Apparent vaporisation enthalpy of an oligomeric precursor

1. Premises and conventions

A condensed precursor with formula unit A and molar mass M is held at temperature T in a stream of carrier gas. It vaporises into j-mers Aⱼ, molecules made of j formula units:

j A(condensed) ⇌ Aⱼ(gas).   (1)

The index j takes a finite set of positive integer values, and every sum Σ runs over this set. The following premises hold throughout the temperature interval considered.

(I) Source. The precursor is a single pure phase, present in excess. It does not decompose, does not pass into another condensed phase and dissolves no carrier. Its chemical potential per mole of formula units, μ_c, is therefore fixed by temperature and pressure.

(II) Gas. The j-mers and an inert carrier form an ideal mixture at a fixed total pressure P. The partial pressures pⱼ of the j-mers have the sum p_tot = Σ pⱼ, with p_tot < P.

(III) Enthalpies. The enthalpy Hⱼ of reaction (1), counted per mole of j-mer, is positive and independent of T.

(IV) Transpiration. The carrier enters at T, free of precursor, and leaves in equilibrium with the source. All loss of precursor occurs by this outflow, which carries each species in proportion to its mole fraction.

(V) Dilution. The relation between mass loss and partial pressures is taken in the limit ε → 0, where ε = p_tot/P. Section 10 derives the terms that a finite ε adds.

R is the gas constant and p° the standard pressure of the gases. The condensed phase is referred to the working pressure P. Logarithms are natural. The abscissa of every plot is x = 1/T, and a prime denotes d/dx at fixed P, so that

d/dT = −(1/T²) d/dx.

The curvature of a plot means the second derivative of its ordinate with respect to x. For a logarithmic ordinate it has the unit K².

2. Partial pressure of each oligomer

By (II) the chemical potential of the j-mer is

μⱼ = μⱼ°(T) + RT ln(pⱼ/p°).   (2)

Advancing reaction (1) by dξ at fixed T and P changes the Gibbs energy by (μⱼ − jμ_c) dξ. At equilibrium this change vanishes, so μⱼ = jμ_c. Insert (2) and define Gⱼ = μⱼ° − jμ_c:

ln(pⱼ/p°) = −Gⱼ/(RT).   (3)

By (I), Gⱼ contains no composition variable. At fixed P each pⱼ is thus a function of T, whatever other oligomers are present.

The Gibbs–Helmholtz relation, applied to reaction (1), reads (Gⱼ/T)′ = Hⱼ. Differentiating (3) gives the van 't Hoff equation for each species:

pⱼ′ = −Hⱼ pⱼ/R.   (4)

By (III) this integrates from a reference temperature T₀ = 1/x₀ to

pⱼ(x) = pⱼ(x₀) exp[−Hⱼ(x − x₀)/R].   (5)

Equivalently, ln(pⱼ/p°) = Sⱼ/R − Hⱼx/R, with the constant standard reaction entropy Sⱼ = (Hⱼ − Gⱼ)/T. Each species by itself gives a straight line against x, and each pⱼ is positive.

Equilibria among the gas species add no condition. A reaction Aᵢ + Aₖ ⇌ Aᵢ₊ₖ requires μᵢ + μₖ = μᵢ₊ₖ, which μⱼ = jμ_c already satisfies. By Hess's law the dissociation of a j-mer into j monomers has the enthalpy

Dⱼ = jH₁ − Hⱼ.

A bound oligomer, Dⱼ > 0, therefore has Hⱼ < jH₁. This allows Hⱼ to lie above or below H₁, and no order of the Hⱼ is assumed in the derivation.

3. What the mass loss measures

Let an amount n_car of carrier pass over the source. In the outflow the carrier has the partial pressure P − p_tot. By (II) and (IV), amounts in the outflow are in the ratio of the partial pressures, so the amount of j-mer removed is

nⱼ = n_car pⱼ/(P − p_tot).   (6)

Each j-mer takes j formula units from the source. The amount N of formula units removed and the mass loss m are

N = Σ j nⱼ = n_car Σ j pⱼ/(P − p_tot),   m = MN.   (7)

Convert the mass loss into a pressure by means of known quantities:

p_m = Pm/(M n_car) = (Σ j pⱼ)/(1 − ε).   (8)

For a monomeric vapour in the limit (V), p_m is the vapour pressure p₁. For a general vapour in the same limit, p_m becomes the apparent pressure

Π = Σ j pⱼ.   (9)

Π is the pressure that the vapour would exert, at the same temperature and volume, if every oligomer were split into monomers. It satisfies Π ≥ p_tot, because j ≥ 1.

The transpiration plot is the graph of

f(x) = ln(Π/p°).

The apparent vaporisation enthalpy is defined from its local slope, by the rule that (4) gives for a single species:

H_app = −R f′.   (10)

Multiplying Π by a constant shifts f by a constant and leaves its derivatives unchanged. Hence neither the choice of p° nor a constant factor in M or n_car affects the slope or the curvature. In particular, evaluating m with the molar mass of a chosen oligomer in place of M gives the same H_app.

4. The slope

Define the weights

wⱼ = j pⱼ/Π,   with wⱼ > 0 and Σ wⱼ = 1.   (11)

By (6) and (7), wⱼ = j nⱼ/N. The weight is the fraction of the lost mass that travels as j-mers.

Differentiate (9) term by term and use (4):

Π′ = Σ j pⱼ′ = −(1/R) Σ j pⱼ Hⱼ.

Divide by Π. Since f′ = Π′/Π, definition (10) gives the first result:

H_app = Σ j pⱼ Hⱼ / Σ j pⱼ = Σ wⱼ Hⱼ.   (12)

The apparent enthalpy is the mean of the Hⱼ, each counted per mole of j-mer, weighted by transported mass. The factor j comes from counting formula units in (7). It is independent of T, so it enters the weights and leaves the enthalpy of each term unchanged.

Let H_min and H_max be the least and the greatest of the Hⱼ. A mean with positive weights obeys

H_min ≤ H_app ≤ H_max,

with strict inequalities when H_min < H_max.

The intercept of the tangent follows from the same weights. By (11), for every j,

f = ln j + ln(pⱼ/p°) − ln wⱼ.

Insert ln(pⱼ/p°) = Sⱼ/R − Hⱼx/R, multiply by wⱼ and sum:

f = S_app/R − H_app x/R,
S_app = Σ wⱼ Sⱼ + R Σ wⱼ ln j − R Σ wⱼ ln wⱼ.   (13)

The tangent at x thus meets the axis x = 0 at S_app/R. The last two terms of S_app are non-negative, since j ≥ 1 and wⱼ ≤ 1. The apparent entropy is therefore at least the weighted mean of the Sⱼ.

5. The curvature

By (III) the Hⱼ in (12) are constants, so H_app varies through the weights. From (11),

ln wⱼ = ln(j pⱼ/p°) − f.

Differentiate, using (4) for the first term and (10) for the second:

wⱼ′ = −wⱼ (Hⱼ − H_app)/R.   (14)

Heating lowers x. It therefore raises the weight of every species with Hⱼ > H_app and lowers that of every species with Hⱼ < H_app.

Write dⱼ = Hⱼ − H_app for the deviations from the mean. By (11) and (12), Σ wⱼ dⱼ = 0. Define the weighted variance

σ² = Σ wⱼ dⱼ² = Σ wⱼ Hⱼ² − H_app².   (15)

The second form follows on expanding the square and using Σ wⱼ Hⱼ = H_app.

Differentiate (12) and insert (14):

H_app′ = Σ wⱼ′ Hⱼ = −(1/R) Σ wⱼ dⱼ Hⱼ.

Substitute Hⱼ = H_app + dⱼ. The part containing H_app vanishes because Σ wⱼ dⱼ = 0, and the remainder is the variance:

H_app′ = −σ²/R.   (16)

By (10), f″ = −H_app′/R. This gives the second result:

d² ln(Π/p°)/d(1/T)² = σ²/R²,
σ² = Σ j pⱼ (Hⱼ − H_app)² / Σ j pⱼ.   (17)

Under premises (I) to (V), the slope of the transpiration plot is −1/R times the mean of the Hⱼ, and its curvature is 1/R² times their variance. Mean and variance are both taken with weights proportional to j pⱼ.

6. Consequences of the variance form

(a) Condition for a straight plot. Expand the square in the double sum over two species indices i and k:

Σᵢ Σₖ wᵢ wₖ (Hᵢ − Hₖ)² = 2 Σ wⱼ Hⱼ² − 2H_app².

Comparison with (15) gives

σ² = ½ Σᵢ Σₖ wᵢ wₖ (Hᵢ − Hₖ)².   (18)

All weights are positive, so σ² vanishes if and only if all Hⱼ are equal. In that case the plot is straight, whatever the sizes of the molecules. A straight plot therefore does not establish a monomeric vapour. If two of the Hⱼ differ, f″ > 0 throughout the interval and the plot is strictly convex.

(b) Drift with temperature. Convert (16) to the variable T:

dH_app/dT = σ²/(RT²) ≥ 0.   (19)

When the Hⱼ differ, the apparent enthalpy rises on heating although each Hⱼ is constant. The quantity σ²/(RT²) has the unit of a molar heat capacity and arises from the shift of the weights in (14).

(c) Upper bound. Let Δ = H_max − H_min be the spread of the enthalpies. Each product (H_max − Hⱼ)(Hⱼ − H_min) is non-negative, and so is their weighted mean. Put Hⱼ = H_app + dⱼ and use Σ wⱼ dⱼ = 0:

Σ wⱼ (H_max − Hⱼ)(Hⱼ − H_min) = (H_max − H_app)(H_app − H_min) − σ².

The two factors on the right are non-negative and add up to Δ, so their product is at most Δ²/4. Hence

σ² ≤ (H_max − H_app)(H_app − H_min) ≤ Δ²/4.   (20)

The curvature lies between 0 and Δ²/(4R²).

(d) Extrapolation along a tangent. Continuing the plot from x₀ with the fixed enthalpy H_app(x₀) predicts

Π_tan(x) = Π(x₀) exp[−H_app(x₀)(x − x₀)/R].

Insert (5) in (9) and divide by Π_tan:

Π/Π_tan = Σ wⱼ(x₀) exp[−dⱼ(x₀)(x − x₀)/R] ≥ 1.   (21)

The inequality follows from exp(t) ≥ 1 + t, applied to each term, together with Σ wⱼ dⱼ = 0. It is strict for x ≠ x₀ when the Hⱼ differ. The tangent then underestimates the transported amount on both the hot and the cold side of T₀.

7. Readings over a finite interval

Take readings at a low temperature T_l and a high temperature T_h. Define the midpoint and half-width in x by

x_mid = ½(1/T_l + 1/T_h),   h = ½(1/T_l − 1/T_h).

Write Π_l, Π_mid and Π_h for the apparent pressures at x_mid + h, x_mid and x_mid − h.

The chord through the end points defines an enthalpy H_ch. Integrating (10) between them gives

H_ch = (R/2h) ln(Π_h/Π_l) = (1/2h) ∫ H_app dx,   (22)

with the integral taken from x_mid − h to x_mid + h. The chord enthalpy is the mean of H_app over x. By (19) it lies between H_app(T_l) and H_app(T_h). When the Hⱼ differ, moving an interval of fixed h to higher temperatures raises H_ch.

The height of the chord above the plot at the midpoint is

δ = ½[f(x_mid − h) + f(x_mid + h)] − f(x_mid) = ln[√(Π_l Π_h)/Π_mid].   (23)

Taylor's theorem with the integral remainder gives, for either sign,

f(x_mid ± h) = f(x_mid) ± h f′(x_mid) + ∫₀ʰ (h − u) f″(x_mid ± u) du.

Add the two expansions, so that the first derivatives cancel, and insert (17):

δ = (1/2R²) ∫ (h − |u|) σ²(x_mid + u) du,   (24)

with u running from −h to h. The kernel h − |u| is non-negative and has the integral h². The quantity

σ_eff² = 2R²δ/h²

is therefore a weighted mean of σ² over the interval, and three readings determine it. Applying (20) under the integral gives

0 ≤ δ ≤ h²Δ²/(8R²),   so that   Δ ≥ 2σ_eff.   (25)

Under the premises, a positive δ proves that at least two species are present. It also sets a lower bound on the spread of their enthalpies without any knowledge of their sizes.

8. Two species in closed form

Let the vapour consist of i-mers and k-mers, labelled so that Δ = Hₖ − Hᵢ > 0. By (5) and (11) the ratio of the weights is

wₖ/wᵢ = k pₖ/(i pᵢ) = exp(−z),   z = Δ(x − x*)/R,

where

x* = x₀ + (R/Δ) ln[k pₖ(x₀)/(i pᵢ(x₀))].

With wᵢ + wₖ = 1 this gives wₖ = 1/(1 + exp z). Equation (12) becomes

H_app = Hᵢ + Δ/(1 + exp z).   (26)

Equation (18) reduces to σ² = wᵢwₖΔ². The product of the weights is exp z/(1 + exp z)² = 1/[4 cosh²(z/2)], so

f″ = Δ²/[4R² cosh²(z/2)].   (27)

If x* lies in the interval, the curvature peaks there. At that point H_app = ½(Hᵢ + Hₖ), and the bound (20) is attained.

The peak marks equal transported masses, i pᵢ = k pₖ. Equal partial pressures require exp(−z) = k/i and so occur at the different abscissa x* − (R/Δ) ln(k/i).

9. Relation to the total pressure and to the heat absorbed

Return to any number of species. Let yⱼ = pⱼ/p_tot be the mole fractions within the precursor vapour. The mean size of its molecules is

⟨j⟩ = Σ j yⱼ = Π/p_tot.

Repeating the steps of Section 4 for p_tot in place of Π gives

H_tot = −R [ln(p_tot/p°)]′ = Σ yⱼ Hⱼ.   (28)

Since wⱼ = j yⱼ/⟨j⟩, equation (12) reads H_app = Σ j yⱼ Hⱼ/⟨j⟩. Subtract (28). The same difference also follows from differentiating ln⟨j⟩ = ln(Π/p°) − ln(p_tot/p°):

H_app − H_tot = Σ yⱼ (j − ⟨j⟩)(Hⱼ − H_tot)/⟨j⟩ = RT² d ln⟨j⟩/dT.   (29)

Thus H_app lies below H_tot when size and enthalpy have a negative covariance. This is the same condition as a mean size that falls on heating.

At fixed T and P the heat absorbed equals the enthalpy change. An ideal mixture has no enthalpy of mixing, so the heat is Σ nⱼ Hⱼ. Per mole of formula units removed, (6) and (7) give

q = Σ pⱼ Hⱼ / Σ j pⱼ = H_tot/⟨j⟩ = Σ wⱼ Hⱼ/j.   (30)

Subtracting from (12) leaves

H_app − q = Σ wⱼ Hⱼ (1 − 1/j).

By (III) this is positive whenever a species with j > 1 is present. The apparent enthalpy then exceeds the heat needed to vaporise one mole of formula units. For a vapour of a single j-mer, H_app = Hⱼ = jq.

10. Terms removed by premises (V) and (III)

Finite dilution. Keep (I) to (IV) and drop (V). By (8),

ln(p_m/p°) = f − ln(1 − ε).

At fixed P, equation (4) gives ε′ = −εH_tot/R and ε″ = (ε/R²) Σ yⱼ Hⱼ². The first derivative of −ln(1 − ε) is ε′/(1 − ε), and its second derivative is ε″/(1 − ε) + (ε′)²/(1 − ε)². Therefore

−R [ln(p_m/p°)]′ = H_app + εH_tot/(1 − ε),   (31)

R² [ln(p_m/p°)]″ = σ² + ε Σ yⱼ Hⱼ²/(1 − ε) + ε²H_tot²/(1 − ε)².   (32)

The added terms are positive and vanish as ε → 0. To first order in ε, the relative change of the slope is εH_tot/H_app. For σ² > 0 the relative change of the curvature is ε Σ yⱼ Hⱼ²/σ², which compares the squares of the enthalpies with their variance.

Temperature-dependent enthalpies. Keep (V), and let each Hⱼ vary with a reaction heat capacity Cⱼ = dHⱼ/dT. Equation (4) was obtained without using the constancy of Hⱼ, so (12) and (14) still hold. The derivative of (12) gains the term Σ wⱼ Hⱼ′ = −T² Σ wⱼ Cⱼ. Hence

f″ = σ²/R² + (T²/R) Σ wⱼ Cⱼ.   (33)

This reduces to (17) when Σ wⱼ Cⱼ = 0, and in particular under (III). The curvature vanishes where Σ wⱼ Cⱼ = −σ²/(RT²), and it is negative where the mean heat capacity lies below that value.

11. Numerical illustration: barium diketonate oligomers above a heated source

Take a model source with formula unit A = BaL₂, where L is a β-diketonate ligand. Assume that it obeys (I) to (IV) and that its vapour consists of monomer, dimer and tetramer, j = 1, 2, 4. The following parameters are assumed, and all results below belong to this model.

Assumed molar mass: M = 500 g/mol.
Assumed enthalpies: H₁ = 170 kJ/mol, H₂ = 150 kJ/mol, H₄ = 120 kJ/mol.
Assumed pressures at the reference temperature T₀ = 500 K: p₁ = 2 Pa, p₂ = 1 Pa, p₄ = 1 Pa.

Both oligomers are bound, with D₂ = 190 kJ/mol and D₄ = 560 kJ/mol. The spread of the enthalpies is Δ = 50 kJ/mol.

Each run passes n_car = 0.1 mol of carrier at P = 100 kPa. The source temperature ranges from T_l = 460 K to T_h = 540 K.

At T₀, equation (9) gives

Π = p₁ + 2p₂ + 4p₄ = 8 Pa,

against p_tot = 4 Pa. The weights (11) are w₁ = 0.250, w₂ = 0.250 and w₄ = 0.500. The monomer is the most abundant precursor molecule, while the tetramer carries the largest share of the barium. Equations (12), (15) and (17) give

H_app = w₁H₁ + w₂H₂ + w₄H₄ = 140.0 kJ/mol,
σ = 21.2 kJ/mol,
f″ = σ²/R² = 6.51 × 10⁶ K².

The partial pressures at the ends of the range follow from (5), and the mass losses from (7).

Quantity | T_l | T₀ | T_h
T (K) | 460 | 500 | 540
p₁ (Pa) | 0.0571 | 2 | 41.4
p₂ (Pa) | 0.0434 | 1 | 14.5
p₄ (Pa) | 0.0813 | 1 | 8.48
Π (Pa) | 0.469 | 8 | 104
m (mg) | 0.234 | 4.00 | 52.2
w₁ | 0.122 | 0.250 | 0.397
w₂ | 0.185 | 0.250 | 0.278
w₄ | 0.693 | 0.500 | 0.326
⟨j⟩ | 2.58 | 2 | 1.62
H_app (kJ/mol) | 131.6 | 140.0 | 148.2
σ (kJ/mol) | 18.3 | 21.2 | 21.2

Drift. Across the range the largest weight passes from the tetramer to the monomer, and H_app rises by 16.5 kJ/mol. At T₀ its rate of rise (19) is 216 J/(mol K). Each tabulated σ lies below the bound Δ/2 = 25 kJ/mol from (20).

Extrapolation. By (21), the ratio of Π to the prediction of the tangent at T₀ is 1.096 at T_l and 1.076 at T_h. Both ratios exceed 1.

Three readings. The chord (22) gives H_ch = 139.5 kJ/mol, between the end values of H_app. The midpoint in x lies at 496.8 K, where Π_mid = 6.44 Pa. Equation (23) gives δ = 0.0817, below the bound 0.117 from (25). The three readings yield σ_eff = 20.9 kJ/mol and hence Δ ≥ 41.7 kJ/mol, which the assumed spread satisfies.

Dilution. At T_h the ratio p_tot/P is ε = 6.43 × 10⁻⁴. By (31) it adds 0.102 kJ/mol to the enthalpy read from the slope. By (32) it adds 3.67 % to the curvature.

Heat absorbed. At T₀, equation (28) gives H_tot = 152.5 kJ/mol. This exceeds H_app, as (29) requires for a mean size that falls on heating. By (30) the source absorbs q = 76.25 kJ per mole of BaL₂ removed. The enthalpy read from the transpiration plot, 140.0 kJ/mol, is 1.84 times this heat.

The enthalpies H_app and H_tot, from (12) and (28), are plotted against the source temperature for the assumed Hⱼ and reference pressures. Both rise on heating although each Hⱼ is constant, because the vapour shifts towards the monomer, which has the greatest enthalpy. H_app climbs from 131.6 to 148.2 kJ/mol and stays below H_tot throughout, since weighting by mass favours the tetramer, which has the least.

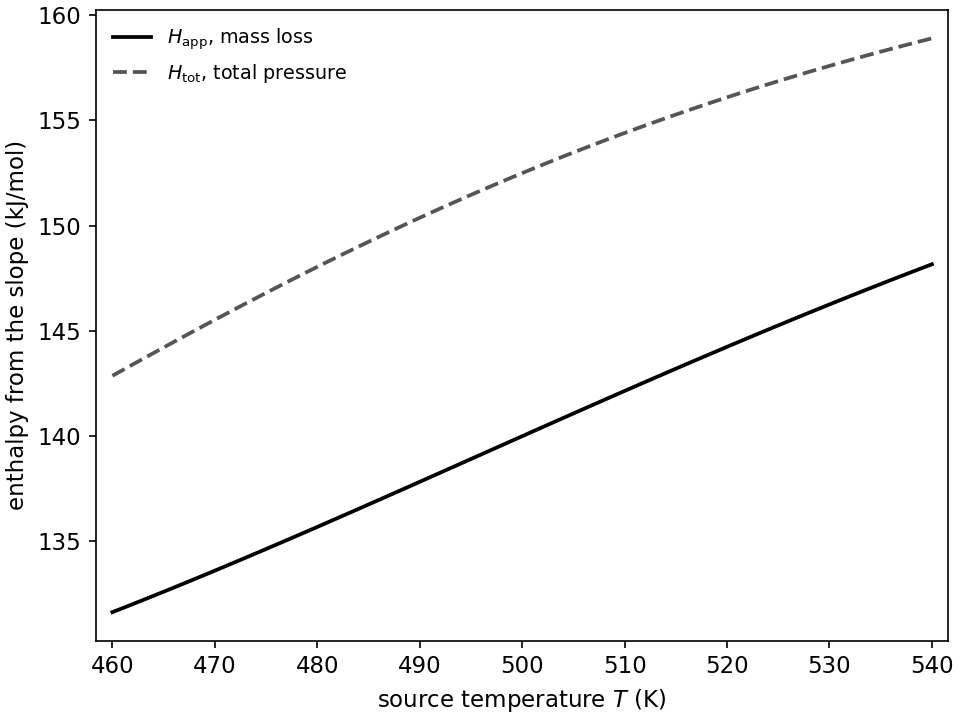

